Question: Solute partitioning at a fast solidification front when the alloy is not dilute

A planar front of crystalline Si-Sn advances at speed V into a liquid that contains 20 percent Sn at the front. For a dilute alloy, the continuous-growth law for the partition coefficient k = C_S/C_L is

k = (V/V_D + k_e)/(V/V_D + 1),

where k_e is the equilibrium value of k and V_D is a diffusive speed. How is the law derived when the solute fraction in the liquid is not small? Is it enough to replace k_e by the equilibrium ratio that belongs to the actual liquid composition?

Answer

Replacing k_e alone is not enough, because the diffusive speed in the law changes with composition too. A net transfer of solute by site exchange needs a solute atom on one side and a solvent atom on the other, and both occupation factors have to be kept. The result is

k = (V/V_D + K_e)/(V/V_D + 1 − (1 − K_e)C_L),

with a constant exchange parameter K_e that is defined in step 1.

Conventions and premises

A is the solvent (Si) and B is the solute (Sn). C_S and C_L are the atomic fractions of B in the solid and in the liquid, both taken at the front. The partition coefficient is k = C_S/C_L. The speed V is positive when the solid grows. The exchange flux J counts B atoms per area and time, and it is positive from solid to liquid.

The derivation uses these premises:

(a) The front is planar, and both phases have the same number N of atoms per volume, whatever their composition.

(b) The solid next to the front is represented by one layer of thickness λ with a single composition C_S. The layer moves with the front. Solid that leaves it at the back has the composition C_S and exchanges no more atoms.

(c) Growth itself does not select between species: the liquid that the advancing layer takes in has the composition C_L.

(d) Selection comes from site exchange. An atom in the layer and an atom in the adjacent liquid trade places. Each site in the layer is paired with one liquid site, and the occupations of the two sites are statistically independent.

(e) Both phases mix ideally, and the temperature of the front is fixed. The exchange rates per pair depend neither on composition nor on V.

(f) 0 < C_L < 1 and 0 < K_e < 1. The second condition describes a solute that exchange favours in the liquid.

Step 1: the exchange flux

The layer has Nλ sites per area, and therefore Nλ pairs per area. A pair can send a B atom into the liquid if its solid site holds B and its liquid site holds A. By premise (d) the probability of this is C_S(1 − C_L). Let r_out be the rate at which such a pair exchanges.

The reverse exchange needs A on the solid site and B on the liquid site. Its probability is C_L(1 − C_S), and its rate is called r_in.

Pairs with two A atoms or two B atoms carry no net solute when they exchange. The net flux is therefore

J = Nλ [r_out C_S(1 − C_L) − r_in C_L(1 − C_S)].

Define

V_D = λ r_out and K_e = r_in/r_out.

V_D has the dimension of a speed, and K_e is a pure number. The flux becomes

J = N V_D [C_S(1 − C_L) − K_e C_L(1 − C_S)].   (1)

Step 2: what K_e means

The ratio of the two rates is fixed by thermodynamics. For ideal mixing, the chemical potentials in phase P (solid S or liquid L) are

μ_A(P) = m_A(P) + k_B T ln(1 − C_P),
μ_B(P) = m_B(P) + k_B T ln C_P,

where the terms m do not depend on composition.

One exchange moves a B atom in one direction and an A atom in the other. It leaves the free energy unchanged to first order when

μ_B(S) − μ_A(S) = μ_B(L) − μ_A(L).

Inserting the chemical potentials gives

ln[C_S/(1 − C_S)] − ln[C_L/(1 − C_L)] = −Δ/(k_B T),

Δ = [m_B(S) − m_A(S)] − [m_B(L) − m_A(L)].

By detailed balance, J vanishes in this state. Setting J = 0 in equation (1) gives

C_S(1 − C_L)/[C_L(1 − C_S)] = K_e.

Comparison of the two conditions yields

K_e = exp[−Δ/(k_B T)].   (2)

K_e is thus the equilibrium value of the ratio of the odds C/(1 − C) in solid and liquid. It is independent of composition because Δ is. The equilibrium value of C_S/C_L is a different quantity, and step 5 shows that it depends on C_L.

Balance under exchange is one condition. Full equilibrium between the phases requires μ_A and μ_B to be equal separately, which is one condition more. In what follows, "exchange equilibrium" means the first condition.

Step 3: the solute balance of the moving layer

In a time dt the front advances by V dt. Per area, the layer takes in N V dt atoms from the liquid, of which N V C_L dt are solute. It leaves N V dt atoms behind in the finished solid, of which N V C_S dt are solute. Exchange removes J dt solute atoms. The number of solute atoms in the layer is Nλ C_S per area, so

Nλ dC_S/dt = N V C_L − N V C_S − J.   (3)

Insert equation (1) and divide by N:

λ dC_S/dt = V(C_L − C_S) − V_D [C_S(1 − C_L) − K_e C_L(1 − C_S)].

Now collect the terms. Those without C_S are

V C_L + V_D K_e C_L = (V + V_D K_e) C_L.

Those proportional to C_S are

−C_S [V + V_D(1 − C_L) + V_D K_e C_L].

With the abbreviation

β = 1 − (1 − K_e)C_L = (1 − C_L) + K_e C_L,

the balance reads

λ dC_S/dt = (V + V_D K_e) C_L − (V + V_D β) C_S.   (4)

The product C_S C_L occurs in both exchange terms, but equation (4) is still linear in C_S at given C_L.

Step 4: the steady state

For fixed C_L, equation (4) has the solution

C_S(t) = C* + [C_S(0) − C*] exp(−t/τ),

C* = C_L (V + V_D K_e)/(V + V_D β),

τ = λ/(V + V_D β).

The second form of β shows that β is positive, so τ is positive too. Every initial composition of the layer therefore relaxes to the same value C*. While the deviation falls by a factor e, the front advances by

Vτ = λ V/(V + V_D β),

which is less than one layer thickness.

In the steady state C_S = C*. Division by C_L, and then of numerator and denominator by V_D, gives the partition coefficient:

k = (V/V_D + K_e)/(V/V_D + 1 − (1 − K_e)C_L).   (5)

This is the continuous-growth law for a concentrated binary alloy under premises (a) to (f).

Step 5: limits and direction of change

Write v = V/V_D, so that k = (v + K_e)/(v + β).

Dilute liquid. As C_L tends to zero, β tends to 1 and

k → (v + K_e)/(v + 1).

This is the law in the question. In the same limit the equilibrium ratio k_e equals K_e.

Slow growth. As v tends to zero,

k → k_0 = K_e/β = K_e/[1 − (1 − K_e)C_L].

This is the ratio C_S/C_L at exchange equilibrium for the given liquid. Since β is less than 1 for C_L > 0, k_0 is larger than K_e.

Fast growth. Subtracting k from 1 gives

1 − k = (β − K_e)/(v + β) = (1 − K_e)(1 − C_L)/(v + β).

The right-hand side is positive and tends to zero as v grows. Hence k stays below 1 and approaches 1, which is complete trapping. Because k is also positive, 0 < C_S < C_L < 1, so the solution is a possible composition.

Dependence on speed. At constant K_e, V_D and C_L,

∂k/∂v = (1 − K_e)(1 − C_L)/(v + β)².

This is positive, so faster growth incorporates more solute.

Dependence on composition. At constant K_e and v,

∂k/∂C_L = (1 − K_e)(v + K_e)/(v + β)².

This is positive as well, so the concentrated law gives a larger k than the dilute law with the same K_e, V and V_D. The reason can be read from equation (1): solute leaves the solid by trading places with a solvent atom of the liquid, and the factor 1 − C_L counts how many of the liquid sites offer one.

Step 6: why replacing k_e alone fails

Divide the numerator and denominator of k = (v + K_e)/(v + β) by β, and use k_0 = K_e/β:

k = (v/β + k_0)/(v/β + 1).

In terms of the speeds this is

k = (V/V_D* + k_0)/(V/V_D* + 1), with V_D* = β V_D.   (6)

So the dilute form survives if two replacements are made together. The equilibrium ratio becomes k_0, and the diffusive speed becomes βV_D. Both depend on the liquid composition.

Replacing k_e by k_0 and leaving V_D unchanged would give

k_half = (v + k_0)/(v + 1).

For k_0 < 1 the function (u + k_0)/(u + 1) increases with u. Equation (6) evaluates it at u = v/β, which is larger than v for C_L > 0 and v > 0. Hence k_half is smaller than k: the half-corrected formula underestimates trapping.

Equation (6) also gives the speed at which k lies midway between k_0 and 1. That point is V = V_D*, where k = (1 + k_0)/2.

Step 7: a form without composition on the right-hand side

The solvent has a partition coefficient of its own, k_A = (1 − C_S)/(1 − C_L). With C_S = kC_L and equation (5),

1 − C_S = [v + 1 − (1 − K_e)C_L − vC_L − K_e C_L]/(v + β).

The terms with K_e cancel in the numerator, which leaves

1 − C_S = (v + 1)(1 − C_L)/(v + β).

Therefore k_A = (v + 1)/(v + β). This has the same denominator as k, so

k/k_A = C_S(1 − C_L)/[C_L(1 − C_S)] = (v + K_e)/(v + 1).   (7)

The right-hand side is the dilute law. What the dilute law describes at every composition, under the stated premises, is the ratio of the odds in solid and liquid. For small C_S and C_L the factor (1 − C_L)/(1 − C_S) tends to 1, and the odds ratio becomes k.

Equation (7) is also convenient if the composition of the solid is known instead of that of the liquid. Let q = (v + K_e)/(v + 1). Solving equation (7) for C_L gives

C_L = C_S/[C_S + q(1 − C_S)],

and hence

k = C_S + q(1 − C_S).   (8)

Step 8: which liquid composition enters

C_L in equation (5) is the composition of the liquid at the front. It can differ from the composition C_∞ far away in the liquid, because rejected solute has to be carried off.

Take a planar front in steady motion, with no lateral transport, no diffusion in the finished solid and a uniform liquid far ahead. In the frame of the front, solute arrives from the far liquid at the rate N V C_∞ per area and leaves in the solid at the rate N V C_S. Nothing accumulates in the steady state, so C_S = C_∞. Equation (8) with C_S = C_∞ then gives k, and C_L = C_∞/k is larger than C_∞ because k < 1.

The illustration below specifies the liquid at the front, so equation (5) applies directly.

Numerical illustration: Si-Sn liquid with 20 percent Sn at the front

Let the front speed be V = 5 m/s. The model parameters are an assumed diffusive speed V_D = 20 m/s and an assumed exchange parameter K_e = 0.02. The results are those of this model system.

The scaled speed is

v = V/V_D = 0.250.

The composition factor is

β = 1 − (1 − K_e)C_L = 0.804.

Equation (5) gives

k = (v + K_e)/(v + β) = 0.256.

The solid therefore contains

C_S = kC_L = 5.12 percent Sn.

The solute balance can be checked with the two sides of V(C_L − C_S) = J/N. The left-hand side is the rejection demanded by growth:

V(C_L − C_S) = 0.744 m/s.

The right-hand side is the flux supplied by site exchange:

V_D [C_S(1 − C_L) − K_e C_L(1 − C_S)] = 0.744 m/s.

The two sides agree.

For the same V, V_D and K_e, the alternatives are:

Dilute law with K_e: k = 0.216
Dilute law with k_0 = 0.0249 and unchanged V_D: k = 0.220
Concentrated law, equation (5): k = 0.256

The concentrated law gives a partition coefficient that is 18.6 percent above the dilute value. Correcting the equilibrium ratio alone recovers 9.71 percent of this difference. The rest comes from the reduced diffusive speed V_D* = βV_D = 16.1 m/s.

The partition coefficient k is plotted against the liquid composition C_L at the front, with V = 5 m/s, V_D = 20 m/s and K_e = 0.02 held fixed. The concentrated law rises steadily above the constant dilute value as the liquid becomes richer in Sn. Correcting the equilibrium ratio alone gives a curve that stays close to the dilute value over most of the range and climbs steeply only near C_L = 1.

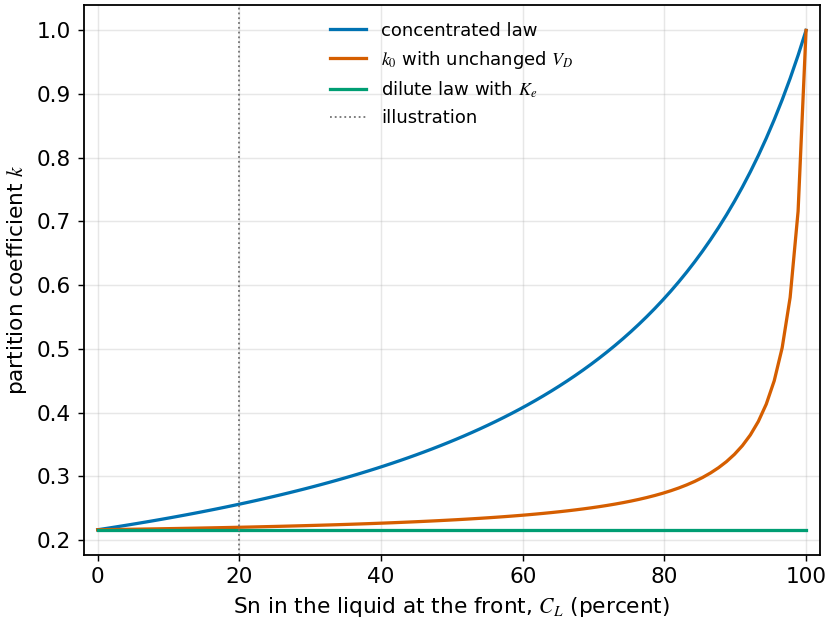

